# Choosing a switch radius for plasmon energies

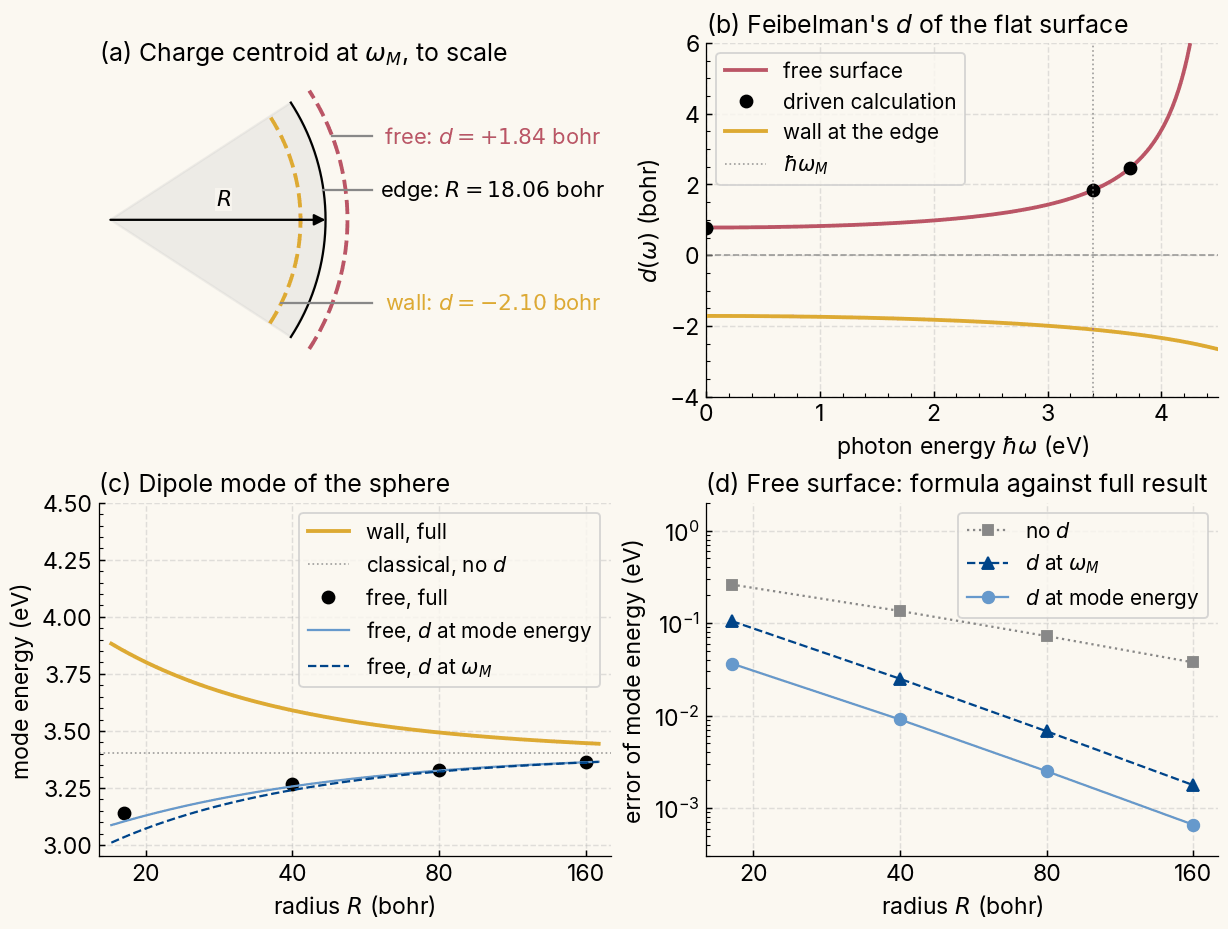

You are building a table of dipole plasmon energies for metal spheres with radii from 50 to 160 bohr. The model is an electron fluid with a freely relaxing surface on a uniform positive background ($r_s=4$ bohr, close to sodium). A full calculation for each sphere is expensive, so you would like to use

$$E=E_M\sqrt{1-\frac{2d}{R}},\qquad E_M=\hbar\omega_M=3.40\ \text{eV}.$$

Here $d$ is the distance of the induced charge's centroid from the background edge of a flat surface, positive outward. There are three recipes:

- **A:** set $d=0$.
- **B:** use the single number $d(\omega_M)$.
- **C:** solve for $E$ with $d$ taken at the energy $E$ itself, which requires the whole curve $d(\omega)$.

"Error" means the distance from the full result of the same model, not from experiment.

## Questions

1. The table must be accurate to 10 meV. Which is the simplest recipe that serves the whole range? From what radius upward could each of B and C be used?
2. Use panel (b) to estimate how far apart B and C lie at $R=80$ bohr, and check the result in panel (d). Does going from B to C change the power of $R$ with which the error falls?
3. The tolerance is tightened to 1 meV. Choose the radius above which C may replace the full calculation. About how many electrons does a sphere of that radius hold?

## Solution

**1. Choice at 10 meV.** In panel (d), follow the horizontal line at $10^{-2}$ eV. The grey line stays above it throughout, so A is out. The dashed line crosses it near 65 bohr, and the light blue line just before 40 bohr, at about 38. B would therefore fail for the smallest spheres in the table. **Choose C**, which covers the whole range without a full calculation.

**2. What C repairs.** To first order, the plasmon is shifted by

$$\Delta E\approx-E_M\frac{d}{R}=-3.40\times\frac{1.84}{80}\approx-0.078\ \text{eV}.$$

The mode thus sits to the left of the dotted line in panel (b), where $d$ is smaller. The free-surface curve rises from about 1.6 bohr at 3.2 eV to 2.2 bohr at 3.6 eV, a slope of about 1.5 bohr/eV. Recipe B therefore uses a $d$ that is too large by $1.5\times0.078\approx0.12$ bohr, which places its energy below that of C by

$$3.40\times\frac{0.12}{80}\approx0.005\ \text{eV}.$$

In panel (d), the two blue markers at 80 bohr read about 7 and 2.5 meV, a difference of 4.5 meV. The estimate holds. Panel (c) confirms the direction: compare the order of the two blue curves at small $R$.

The power of $R$ does not change. The difference between B and C contains $1/R$ twice: once in the shift that moves the mode along the $d$ curve, and once in the effect of the changed $d$ on the energy. It therefore falls as $1/R^2$. What remains in C comes from corrections beyond the flat-surface description, and it falls in nearly the same way. From 40 to 160 bohr, both blue errors drop by a factor of about 14, close to $4^2$, whereas the grey one drops by a little less than 4.

Including $d$ at all gains a power of $R$. Following its frequency dependence gains a nearly constant factor, a little under 3.

**3. Choice at 1 meV.** The light blue line crosses $10^{-3}$ eV near 130 bohr. **Set the switch there:** full calculations below, recipe C above. The scaling supports the reading, since an error falling as $1/R^2$ needs a radius $\sqrt{10}\approx3.2$ times larger for a tenfold gain, and $3.2\times38\approx120$ bohr. The line is slightly less steep than that, so the graphical value is the safer one.

With $R=r_sN^{1/3}$, a sphere at the switch holds

$$N=\left(\frac{130}{4}\right)^3\approx34\,000$$

electrons. At the 10 meV switch, the number was $(38/4)^3\approx860$. Ten times the accuracy pushes the full calculation to spheres with about 40 times as many electrons, so the tolerance should be fixed before the computing time is planned.